RC NETS UNDER CONGRUENCE REDUCTION: LIMITS AND SCALING

1. Statement and conventions

Net equations: (G + sC)x = Bu, y = Bᵀx. x: node voltages. u: currents injected at the ports. y: port voltages. All matrices are real; G is symmetric positive definite, C symmetric positive semidefinite. A dc path from every node to ground supplies the definiteness of G.

Port impedance: Z(s) = Bᵀ(G + sC)⁻¹B. With A = G⁻¹C and R₀ = G⁻¹B, expansion about s = 0 gives Z = Σ(−s)ᵏM_k, where M_k = BᵀAᵏR₀.

Let V be an orthonormal basis of K_q = span{R₀, AR₀, …, A^(q−1)R₀}. Reduced matrices: Ĝ = VᵀGV, Ĉ = VᵀCV, B̂ = VᵀB.

Result: Ẑ(s) = B̂ᵀ(Ĝ + sĈ)⁻¹B̂ is passive and reproduces M_0, …, M_(2q−1).

Passivity. Ĝ is positive definite and Ĉ positive semidefinite, since V has full column rank. For Re s ≥ 0 the real part of xᴴ(Ĝ + sĈ)x is positive for x ≠ 0, so the inverse exists. Put X = (Ĝ + sĈ)⁻¹B̂. Then
  Ẑ + Ẑᴴ = 2Xᴴ(Ĝ + Re(s) Ĉ)X ≥ 0.
Ẑ is real for real s and analytic in the right half-plane, hence positive real.

Moments. Write AᵏR₀ = Va_k for k < q. Multiplying GVa_0 = B by Vᵀ gives a_0 = Ĝ⁻¹B̂. Multiplying GVa_(k+1) = CVa_k by Vᵀ gives a_(k+1) = Ĝ⁻¹Ĉa_k. Symmetry of G and C gives
  M_(j+k+1) = (AʲR₀)ᵀC(AᵏR₀) = a_jᵀĈa_k, for j, k < q.
Indices up to 2q − 1 are reached. M_0 = R₀ᵀGR₀ = a_0ᵀĜa_0 completes the set.

Leading error. Let P be the G-orthogonal projector on K_q. The reduced vector a_q satisfies Ĝa_q = VᵀGA^qR₀, so Va_q = PA^qR₀. Hence
  Z − Ẑ = s^(2q)D_q + O(s^(2q+1)), D_q = EᵀGE ≥ 0, E = (1 − P)A^qR₀.

For real s ≥ 0 more follows. H = G + sC is positive definite, and Ẑ = BᵀV(VᵀHV)⁻¹VᵀB = BᵀP_H H⁻¹B, with P_H the H-orthogonal projector on K_q. So Z − Ẑ ≥ 0 as a matrix, and the nested spaces K_q make Ẑ grow monotonically with q.

2. Dimensional analysis

Replace G by αG and C by βC, with α, β > 0. Then A scales by β/α and R₀ by 1/α; K_q is unchanged as a space, and Z(s) becomes α⁻¹Z(sβ/α). One basis V serves all such nets.

Port conductances leave K_q unchanged too. Let G' = G + BΓBᵀ with Γ symmetric positive semidefinite. From G'x = v follows x = G⁻¹v − R₀ΓBᵀx, so each solve changes by a vector in span R₀. Induction gives K'_q ⊆ K_q; exchanging G and G' gives the reverse inclusion. Where Z and Ẑ are invertible, both inverses gain the same term Γ. Reduction and port loading commute.

Model net. Ten equal arms meet at a hub; each outer end is a port. One arm has total resistance R and capacitance C_a, divided into m equal π-sections: R/m in series, C_a/(2m) at each end. Each port has a hold conductance g to ground. The variables s, R, C_a, g contain two independent dimensions, leaving two groups:
  σ = sRC_a, γ = gR.
Thus Z/R depends on σ, γ and the integers p = 10 and m; Ẑ/R depends also on q.

3. Ten ports, two scalar problems

Exchanging arms leaves the net unchanged. Equal port currents excite the common mode (c). Currents summing to zero hold the hub at zero voltage and excite p − 1 equal differential modes (d). Let z_c and z_d be the mode impedances divided by R:
  Z_self/R = [z_c + (p − 1)z_d]/p, Z_transfer/R = (z_c − z_d)/p.
K_q splits in the same way, so these relations hold for Ẑ with ẑ_c and ẑ_d.

Inside an arm the voltages obey v_(k+1) + v_(k−1) − 2v_k = (σ/m²)v_k. Set cosh θ = 1 + σ/(2m²). The common mode has v_k ∝ cosh[(m − k)θ], the differential mode v_k ∝ sinh[(m − k)θ]. The port current then gives, with y = 1/z,
  y_c = γ + m sinh θ tanh(mθ),
  y_d = γ + m sinh θ coth(mθ).

4. Small σ

The definition of θ gives θ² = σ/m² − σ²/(12m⁴) + …. Insert this in
  m sinh θ tanh(mθ) = (1 + θ²/6 + …)(m²θ² − m⁴θ⁴/3 + …),
  m sinh θ coth(mθ) = (1 + θ²/6 + θ⁴/5! + …)(1 + m²θ²/3 − m⁴θ⁴/45 + …).
Collecting powers:
  y_c = γ + σ − aσ² + …, a = 1/3 − 1/(12m²),
  y_d = 1 + γ + bσ − dσ² + …, b = 1/3 + 1/(6m²),
  d = (m² − 1)(4m² − 1)/(12·15·m⁴).

For q = 1 a scalar mode has Ĝ = M_0, Ĉ = M_1, B̂ = M_0 in the unnormalised basis R₀. Therefore
  ẑ_c = 1/(γ + σ), ẑ_d = 1/(1 + γ + bσ).
The common mode is replaced by its total capacitance. Leading relative errors (z − ẑ)/z:
  common: aσ²/(γ + σ) for |σ| ≪ 1,
  differential: dσ²/(1 + γ) for |σ| ≪ 1.
The common error goes as σ²/γ for |σ| ≪ γ and as σ for γ ≪ |σ| ≪ 1. The crossover lies at |σ| = γ, or |s| = g/C_a; the arm resistance cancels.

5. The order q in the line limit

Take m → ∞ at fixed q. Then mθ → √σ, and y_c − γ → √σ tanh √σ, y_d − γ → √σ coth √σ. Lambert's continued fractions read
  √σ tanh √σ = σ/(1 + σ/(3 + σ/(5 + …))),
  √σ coth √σ = 1 + σ/(3 + σ/(5 + σ/(7 + …))).

Keep 2q − 1 partial denominators. The resulting impedance has numerator degree at most q − 1, denominator degree at most q, and the right first 2q moments. ẑ has the same properties. If N₁/D₁ and N₂/D₂ both have them, N₁D₂ − N₂D₁ has degree at most 2q − 1 and starts at σ^(2q); it vanishes. So the truncated fraction is the reduced model. For q = 2:
  ŷ_c = γ + σ/(1 + σ/(3 + σ/5)),
  ŷ_d = γ + 1 + σ/(3 + σ/(5 + σ/7)).

Error. Let the partial denominators be b_1, b_2, …. Truncation drops σ/b_(2q) at the innermost level. Each level above multiplies a small change by −σ/b_k². Hence
  ŷ − y = σ^(2q)/(b_1² … b_(2q−1)² b_(2q)) + ….
With b_k = 2k − 1 (common) and b_k = 2k + 1 (differential):
  ŷ_c − y_c ≃ σ^(2q)/[(4q − 3)!!(4q − 1)!!],
  ŷ_d − y_d ≃ σ^(2q)/[(4q − 1)!!(4q + 1)!!].
γ has dropped out, as the commuting of reduction and port loading requires. Raising q by one multiplies the common leading term by σ²/[(4q − 1)(4q + 1)²(4q + 3)].

Finite m bounds the useful q. The common chain has m + 1 nodes, the differential chain m. An eigenvector with zero port voltage would vanish node by node along the chain, so every eigenvector couples to the port. The basis therefore has min(q, m + 1) + (p − 1)min(q, m) columns. At q = m the differential modes are reproduced in full, at q = m + 1 the whole net.

6. Large σ

From sinh²θ = cosh²θ − 1,
  m sinh θ = √[σ(1 + σ/(4m²))].
For Re σ ≥ 0 and |σ| ≫ 1, tanh(mθ) ≃ 1, and two regimes follow for the full net:
  1 ≪ |σ| ≪ 4m²: y_c ≃ γ + √σ (1 + σ/(8m²)), a diffusive line;
  |σ| ≫ 4m²: y_c ≃ γ + σ/(2m) + m, the port's own half-section capacitor plus one series resistor.
The asymptotes σ and √σ meet at |σ| = 1. The asymptotes √σ and σ/(2m) meet at |σ| = 4m². The second crossover belongs to the subdivision, not to the continuous line.

Reduced line. In the continued fraction, σ/(b + σ/T) → T as σ → ∞. Working outward, the odd-numbered denominators add:
  ŷ_c → σ/S_c, S_c = 1 + 5 + … + (4q − 3) = q(2q − 1),
  ŷ_d → σ/S_d, S_d = 3 + 7 + … + (4q − 1) = q(2q + 1).
For q = 2 the next common term is a constant: ŷ_c = γ + σ/6 + 25/12 + O(1/σ).

A reduced model of fixed q thus falls as 1/σ where the line falls as 1/√σ. Their common-mode asymptotes meet at |σ| = S_c² = q²(2q − 1)², which tends to 4q⁴ for large q. This intersection marks the change of power law; it is not an error bound.

σ varies along the positive real axis in the plot of the common-mode impedance of the line and its reduced models, with an assumed γ = 0.1 held fixed. The curves coincide at small σ; each increase of q follows the line further before the reduced impedance drops below it and falls as 1/σ. The vertical line marks σ = S_c² for q = 2, where the departure of that model is already visible.

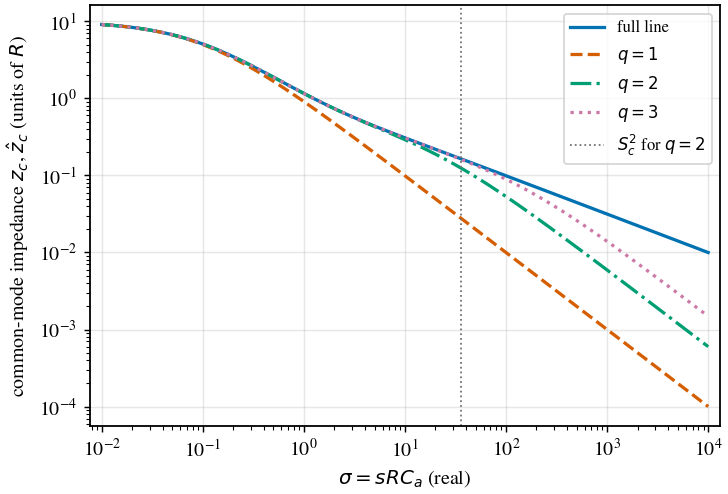

Transfer impedance. For the line, coth √σ − tanh √σ = 2/sinh(2√σ), so at large real σ
  Z_transfer/R ≃ 4√σ exp(−2√σ)/[p(γ + √σ)²].
The reduced line gives
  Ẑ_transfer/R ≃ (S_c − S_d)/(pσ) = −2q/(pσ).
The exponential decay has become algebraic and the sign has changed. Passivity constrains the matrix Ẑ + Ẑᴴ; it does not fix the sign of an off-diagonal entry.

7. Small and large γ; delay

At dc, z_c = 1/γ and z_d = 1/(1 + γ).
  γ ≪ 1: z_d = 1 − γ + …; the common mode diverges as 1/γ.
  γ ≫ 1: z_d = 1/γ − 1/γ² + …; Z_transfer/R = 1/[pγ(1 + γ)] ≃ (1 − 1/γ)/(pγ²).
The transfer asymptotes 1/(pγ) and 1/(pγ²) meet at γ = 1, where hold and arm resistance are equal.

Slowest common decay: put σ = −ξ². The line's poles obey ξ tan ξ = γ.
  γ ≪ 1: ξ² = γ − γ²/3 + …, so T = C_a/g + RC_a/3 + ….
  γ ≫ 1: ξ = π/2 − π/(2γ) + …, so T = (4RC_a/π²)(1 + 2/γ + …).
The leading forms C_a/g and 4RC_a/π² meet at γ = π²/4. For finite m the first correction becomes aRC_a.

The slowest rate is the minimum of xᵀGx/xᵀCx over vectors with xᵀCx > 0. Reduction restricts x to K_q, so it cannot lengthen the slowest time constant. The q = 1 model gives T = C_a/g for all γ: right at leading order for small γ, without a floor for large γ. For q = 2 and γ → ∞ the pole of ŷ_c gives ξ² = 5/2. This exceeds π²/4 by 1.32 percent.

8. Small and large R, C_a and p

R → 0 at fixed s, C_a, g: σ and γ vanish together, their ratio stays fixed, and
  Z_c = 1/(g + sC_a) + aRs²C_a²/(g + sC_a)² + …,
  Z_d = R − R²(g + bsC_a) + ….
The ports merge into one node. R → ∞ for the line: Z_c and Z_d both approach 1/(g + √(sC_a/R)) for Re √s > 0, with a difference damped by exp(−2√σ). The ports decouple.

C_a enters through σ alone. C_a → 0 gives the dc network with the corrections of section 4; C_a → ∞ gives the regimes of section 6.

p → ∞: Z_self/R = z_d + (z_c − z_d)/p. At dc the common and differential parts of Z_self are equal when 1/γ = (p − 1)/(1 + γ), or p = 2 + 1/γ.

9. Numbers for a ten-port signal net

Model data: m = 4; assumed arm resistance R = 400 Ω, assumed arm capacitance C_a = 8 fF, assumed hold resistance 1/g = 4000 Ω. All results below belong to this model.

Groups: RC_a = 3.20 ps, γ = 0.100. The net has 41 nodes; the q = 2 model has 20 states and matches four block moments.

At dc, Z_self = 727 Ω and Z_transfer = 364 Ω. Equal common and differential parts would need p = 12; with ten ports the common part is larger.

Crossovers on s = iω, with f = ω/(2π):
  hold conductance to arm capacitance, |σ| = γ: 4.97 GHz
  lumped arm to diffusive line, |σ| = 1: 49.7 GHz
  q = 2 power-law change of the line model, |σ| = S_c²: 1790 GHz
  end of the m = 4 line regime, |σ| = 4m²: 3180 GHz

Relative errors |z − ẑ|/|z|, computed from the m = 4 matrices:

  f (GHz) | mode | q = 1 | q = 2
  10 | common | 0.0589 | 3.56 × 10⁻⁶
  10 | differential | 7.52 × 10⁻⁴ | 8.88 × 10⁻⁹
  200 | common | 0.686 | 0.0154
  200 | differential | 0.173 | 7.05 × 10⁻⁴

The second block lowers the error in every row. At 10 GHz the leading common estimate for q = 1, a|σ|²/|γ + σ|, is 0.0591.

Slowest common time constant: 33.06 ps for the full net, 32.00 ps for q = 1. The two-term form C_a/g + aRC_a gives 33.05 ps. For q = 2 the time constant is short by a fraction 4.7 × 10⁻⁷.

Scaling the set. Doubling R at fixed C_a and g doubles both σ and γ. The hold crossover frequency g/(2πC_a) stays; the line crossover 1/(2πRC_a) halves. Doubling C_a halves both. Neither change alters K_q, so the same V reduces all three nets.